Dear colleague,

The absolute free energy of a crystal follows from a simulation that switches the first-principles energy $U$ on and a set of harmonic springs off. Holding the centre of mass fixed adds one term to the result. I derive that term below, then the spring constant, the dependence on cell size, and a worked case for bcc iron with 250 atoms.

\paragraph{Premises and conventions.}
\begin{enumerate}
\item There are $N$ identical atoms of mass $m$ in a periodic box of volume $V$ at temperature $T$. The nuclei are classical, and $\beta=1/kT$.
\item $U(\mathbf r_1,\dots,\mathbf r_N)$ is a temperature-independent function of the nuclear positions. It does not change when all atoms are shifted together or when atoms are exchanged. Thus $F$ contains the nuclear motion on this one energy surface, and no electronic or magnetic excitations.
\item The crystal has one atom per primitive cell, so the box contains $N$ sites $\mathbf R_i$ and $N$ distinct lattice translations. There are no vacancies.
\item Atoms stay near their sites. Configurations in which the assignment of atoms to sites is ambiguous are given no weight, and the Gaussian tails of the spring system in that region are dropped.
\end{enumerate}
With $\Lambda=h/\sqrt{2\pi mkT}$ from the momentum integrals, the free energy is
\begin{equation}
F=-kT\ln Z,\qquad Z=\frac{1}{N!\,\Lambda^{3N}}\int d^{3N}r\;e^{-\beta U}.
\label{eq:Z}
\end{equation}
All $3N$ momenta are integrated freely. The constraint introduced next concerns positions alone.

\paragraph{Separating the centre of mass.}
Write each position as
\begin{equation}
\mathbf r_i=\mathbf R_{P(i)}+\mathbf c+\mathbf u_i,\qquad \sum_i\mathbf u_i=0,
\label{eq:param}
\end{equation}
where $P$ assigns atoms to sites and $\mathbf c$ shifts the whole lattice. For a fixed $P$, insert $1=\int d^3c\,\delta^3\!\big(\mathbf c-\tfrac1N\sum_i(\mathbf r_i-\mathbf R_{P(i)})\big)$ into the configuration integral and change variables from $\mathbf r_i$ to $\mathbf u_i$. The measure becomes
\begin{equation}
d^{3N}r\;\longrightarrow\;d^3c\;d^{3N}u\;\delta^3\!\Big(\frac1N\sum_i\mathbf u_i\Big).
\label{eq:measure}
\end{equation}
The energy does not depend on $\mathbf c$, so the integral over $\mathbf c$ gives $V$. The energy does not depend on $P$ either, so the sum over assignments gives $N!$.

This count is too large by a factor $N$. If $\mathbf t$ is a lattice translation, replacing $\mathbf c$ by $\mathbf c-\mathbf t$ and each site $\mathbf R_{P(i)}$ by $\mathbf R_{P(i)}+\mathbf t$ leaves every $\mathbf r_i$ unchanged. Each configuration therefore appears once for each of the $N$ translations. Dividing by $N$ gives
\begin{equation}
Z=\frac{1}{\Lambda^{3N}}\,\frac VN\,Q_U,\qquad
Q_U=\int d^{3N}u\;\delta^3\!\Big(\frac1N\sum_i\mathbf u_i\Big)e^{-\beta U}.
\label{eq:ZQ}
\end{equation}
The factor $N!$ has cancelled, and the centre of mass contributes the volume per atom, $V/N$.

\paragraph{The spring reference.}
Tie every atom to its site with the same isotropic spring,
\begin{equation}
U_E=\frac K2\sum_i u_i^2,\qquad K=m\omega^2 .
\end{equation}
Without the constraint, the Gaussian integral is $(2\pi kT/K)^{3N/2}$. The constrained integral $Q_E$ is this value times the probability density that the mean displacement vanishes. Each Cartesian component of the mean of $N$ independent displacements is Gaussian with variance $kT/(NK)$, so its density at zero is $(NK/2\pi kT)^{1/2}$. Three components give
\begin{equation}
Q_E=\Big(\frac{2\pi kT}{K}\Big)^{3N/2}\Big(\frac{NK}{2\pi kT}\Big)^{3/2}.
\label{eq:QE}
\end{equation}
The first factor combines with the momentum factor through
\begin{equation}
\frac{1}{\Lambda^{3}}\Big(\frac{2\pi kT}{m\omega^2}\Big)^{3/2}=\Big(\frac{kT}{\hbar\omega}\Big)^{3}.
\label{eq:osc}
\end{equation}

\paragraph{Switching from springs to atoms.}
Let $U_\lambda=(1-\lambda)U_E+\lambda U$, let $Q_\lambda$ be the constrained integral with this energy, and set $A(\lambda)=-kT\ln Q_\lambda$. Differentiation under the integral gives
\begin{equation}
\frac{dA}{d\lambda}=\langle U-U_E\rangle_\lambda ,\qquad
\frac{d^2A}{d\lambda^2}=-\beta\,\big\langle(\Delta W)^2\big\rangle_\lambda\le 0,
\label{eq:dA}
\end{equation}
with $W=U-U_E$ and $\Delta W=W-\langle W\rangle_\lambda$. The averages are taken at $\sum_i\mathbf u_i=0$, which is what a simulation with a fixed centre of mass samples. Integrating the first relation from 0 to 1 gives $-kT\ln(Q_U/Q_E)$. Inserting this, \eqref{eq:QE} and \eqref{eq:osc} into \eqref{eq:ZQ} yields
\begin{equation}
\boxed{\;
\begin{aligned}
F={}&3NkT\ln\frac{\hbar\omega}{kT}+\int_0^1\langle U-U_E\rangle_\lambda\,d\lambda\\
&+kT\ln\!\left[\frac NV\Big(\frac{2\pi kT}{Nm\omega^2}\Big)^{3/2}\right].
\end{aligned}}
\label{eq:main}
\end{equation}
The last term is the centre-of-mass correction. It releases the lattice as a whole into the volume $V/N$ and removes the three spring coordinates that the constraint had frozen.

\paragraph{Choosing the spring.}
The left side of \eqref{eq:main} does not contain $\omega$, so any spring that meets the premises gives the same $F$. A criterion is needed to call one spring the best. By the second relation in \eqref{eq:dA}, the integrand never increases with $\lambda$, hence
\begin{equation}
\langle W\rangle_1\le\int_0^1\langle W\rangle_\lambda\,d\lambda\le\langle W\rangle_0 .
\label{eq:bounds}
\end{equation}
The left inequality gives a lower bound on $F$ that needs a simulation with $U$ alone. I call the spring best when it makes this bound as high as possible. Let
\begin{equation}
\langle\delta r^2\rangle=\frac1N\sum_i\langle u_i^2\rangle_1
\end{equation}
be the mean square displacement in the real crystal, measured with the centre of mass fixed. It does not depend on $K$. From \eqref{eq:QE}, the $K$-dependent part of the bound is
\begin{equation}
B(K)=\tfrac32(N-1)kT\ln K-\frac{KN}{2}\langle\delta r^2\rangle .
\end{equation}
Its second derivative is negative for $N>1$, so the zero of its first derivative is the maximum:
\begin{equation}
m\omega^2=K=\frac{3kT}{\langle\delta r^2\rangle}\Big(1-\frac1N\Big).
\label{eq:spring}
\end{equation}
The factor $1-1/N$ counts the $3(N-1)$ free coordinates, and it tends to one for a large cell. With this choice the springs alone produce the same mean square displacement as the crystal.

\paragraph{What remains of the cell size.}
To find the size dependence of the complete $F$, take a harmonic $U$ with static energy $U_0$. The constraint leaves $3N-3$ normal modes with stiffnesses $\kappa_s=m\omega_s^2$. At coupling $\lambda$, mode $s$ has stiffness $(1-\lambda)K+\lambda\kappa_s$, and equipartition gives
\begin{equation}
\langle W\rangle_\lambda=U_0+\frac{kT}{2}\sum_s\frac{\kappa_s-K}{(1-\lambda)K+\lambda\kappa_s}.
\end{equation}
The integral over $\lambda$ is elementary:
\begin{equation}
\int_0^1\langle W\rangle_\lambda\,d\lambda=U_0+\frac{kT}{2}\sum_s\ln\frac{\kappa_s}{K}.
\label{eq:harmint}
\end{equation}
Inserted into \eqref{eq:main}, this removes $\omega$ completely:
\begin{equation}
F=U_0+kT\sum_s\ln\frac{\hbar\omega_s}{kT}
-kT\ln\!\left[\frac VN\,\frac{(2\pi NmkT)^{3/2}}{h^3}\right].
\label{eq:harm}
\end{equation}
At fixed $V/N$ the last term contains $-\tfrac32kT\ln N$. The mode sum contains a second logarithm, because a finite cell lacks the vibrations closest to zero wavevector.

To extract it, assume finite-range forces, nonzero frequencies away from $\mathbf q=0$, and three acoustic branches that are linear in $|\mathbf q|$ in every direction. Enlarge the box at fixed shape. Let $D(\mathbf q)$ be the dynamical matrix, whose eigenvalues are the squared frequencies, and let $g=\ln\det D$. Then $g=3\ln|\mathbf q|^2+O(1)$ near the origin, up to a constant fixing the units, and its $j$th derivatives are $O(|\mathbf q|^{-j})$. The allowed wavevectors are centres of equal cells $C_{\mathbf q}$ with volume $\Omega/N$ and width $\eta\propto N^{-1/3}$, where $\Omega$ is the volume of the Brillouin zone. For $\mathbf q\neq0$, expansion about the centre gives
\begin{equation}
\frac N\Omega\int_{C_{\mathbf q}}g\,d^3q'=g(\mathbf q)+\frac{M_{ab}}{2}\,\partial_a\partial_b g(\mathbf q)+O\!\big(\eta^4/|\mathbf q|^4\big),
\end{equation}
where $M_{ab}=O(\eta^2)$ is the second moment of a cell, repeated indices are summed, and odd terms vanish by symmetry.

The remainders have a bounded sum, since $\sum_{\mathbf n\ne0}|\mathbf n|^{-4}$ converges in three dimensions. To the same order, the second-derivative terms can be replaced by their cell averages. Their sum is then the integral of a divergence over the zone without $C_0$. Periodicity cancels the outer surface. The surface of $C_0$ contributes $O(N\eta^2\,\eta^{-1}\,\eta^2)=O(1)$. What is left is the missing cell at the origin:
\begin{equation}
\begin{aligned}
\sum_{\mathbf q\ne0}g(\mathbf q)
&=\frac N\Omega\int g\,d^3q-\frac N\Omega\int_{C_0}g\,d^3q+O(1)\\
&=\frac N\Omega\int g\,d^3q+2\ln N+O(1).
\end{aligned}
\end{equation}
Since $\sum_s\ln\omega_s=\tfrac12\sum_{\mathbf q\neq0} g$, the modes contribute $+kT\ln N$ to $F$. Together with $-\tfrac32kT\ln N$ this gives
\begin{equation}
\frac FN=f_\infty-\frac{kT}{2}\,\frac{\ln N}{N}+O\!\Big(\frac1N\Big),
\label{eq:size}
\end{equation}
with $f_\infty$ the value per atom for the infinite crystal. Thus a logarithmic size term remains after the centre-of-mass correction has been included.

\paragraph{Iron with 250 atoms.}
The box is a cube with five cubic bcc cells along each edge and two atoms in each cell. I replace the first-principles energy by a harmonic model with central springs: stiffness $\kappa_1$ to the eight nearest neighbours and $\kappa_2$ to the six second neighbours. The static energy $U_0$ is set to zero. The assumed volume per atom is 12 \AA$^3$, which fixes the cubic lattice parameter $a$ through $a^3/2=V/N$. The atomic mass is 55.845 amu and the temperature is 900 K.

A bond with direction $\hat{\mathbf n}$, vector $\mathbf R$ and stiffness $\kappa$ contributes $\kappa\,\hat n_a\hat n_b(1-\cos\mathbf q\cdot\mathbf R)$ to the stiffness matrix $\Phi=mD$. With $\theta_a=q_aa/2$, summation over the bonds gives
\begin{equation}
\begin{aligned}
\Phi_{aa}&=\tfrac83\kappa_1(1-\cos\theta_x\cos\theta_y\cos\theta_z)+4\kappa_2\sin^2\theta_a,\\
\Phi_{ab}&=\tfrac83\kappa_1\sin\theta_a\sin\theta_b\cos\theta_c ,
\end{aligned}
\label{eq:Phi}
\end{equation}
where $a,b,c$ are all different in the second line. For small $\mathbf q$ along a cube axis, the longitudinal stiffness is $(\kappa_1/3+\kappa_2)a^2q^2$ and the transverse one is $\kappa_1a^2q^2/3$. Elasticity theory gives $(V/N)\,C_{11}q^2$ and $(V/N)\,C_{44}q^2$ for the same quantities. With $V/N=a^3/2$,
\begin{equation}
\kappa_1=\tfrac32aC_{44},\qquad \kappa_2=\tfrac12a(C_{11}-C_{44}).
\end{equation}
The compiled values at 300 K are $C_{11}=$ 232.2 GPa and $C_{44}=$ 117 GPa (Sha 2006). They give $\kappa_1=$ 50.6 N/m and $\kappa_2=$ 16.6 N/m, which the model holds fixed up to 900 K.

The allowed wavevectors are $\mathbf q=2\pi(n_1,n_2,n_3)/(5a)$ with integer $n_i$. Of these, 250 are inequivalent, and all but $\mathbf q=0$ enter the sums
\begin{equation}
\begin{aligned}
\langle\delta r^2\rangle&=\frac{kT}{N}\sum_{\mathbf q\ne0}\operatorname{tr}\Phi^{-1}(\mathbf q),\\
\int_0^1\langle W\rangle_\lambda\,d\lambda&=\frac{kT}{2}\sum_{\mathbf q\ne0}\ln\det\frac{\Phi(\mathbf q)}{K}.
\end{aligned}
\end{equation}
The first is equipartition, and the second is \eqref{eq:harmint}. The mean square displacement is 0.0324 \AA$^2$. Equation \eqref{eq:spring} then gives $K=$ 114 N/m, or $\hbar\omega=$ 23.1 meV. The three parts of \eqref{eq:main} are:

\begin{center}
\begin{tabular}{lrr}
Contribution & Cell (eV) & Per atom (meV)\\
\hline
Oscillator term & −70.385 & -281.54\\
Coupling integral & 6.5452 & 26.18\\
Centre-of-mass correction & −1.1474 & -4.59\\
\hline
$F$ & −64.988 & -259.95
\end{tabular}
\end{center}

The integral can be checked against \eqref{eq:bounds}. At $\lambda=1$ equipartition and the chosen spring give $\langle U\rangle_1=\langle U_E\rangle_1$, so the lower bound is zero. At $\lambda=0$ the upper bound is
\begin{equation}
\langle W\rangle_0=\frac{kT}{2}\left[\frac{N(8\kappa_1+6\kappa_2)}{K}-3(N-1)\right],
\end{equation}
which equals 55.09 meV per atom. The integral lies between the two.

The free energy stays level as the spring constant varies, while the lower bound peaks at the chosen $K=$ 114 N/m and the upper bound is lowest at a stiffer spring. The plot shows $F/N$ from \eqref{eq:main} and the bounds obtained by replacing the integral there with $\langle W\rangle_1$ or $\langle W\rangle_0$. The iron model is held at 250 atoms, 900 K and 12 \AA$^3$ per atom, with $\kappa_1$ and $\kappa_2$ fixed.

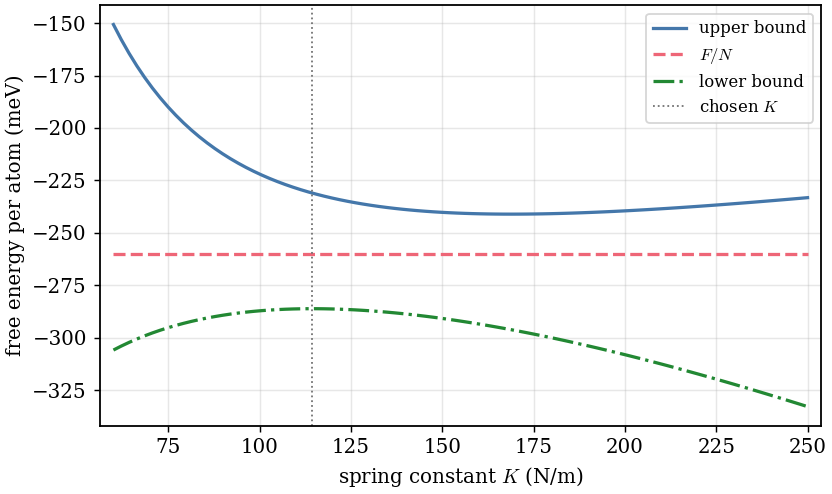

For this model crystal, leaving out the centre-of-mass correction would change the free energy by 4.59 meV per atom. The logarithmic term in \eqref{eq:size} is -0.86 meV per atom at this cell size, and it is already contained in the tabulated $F$.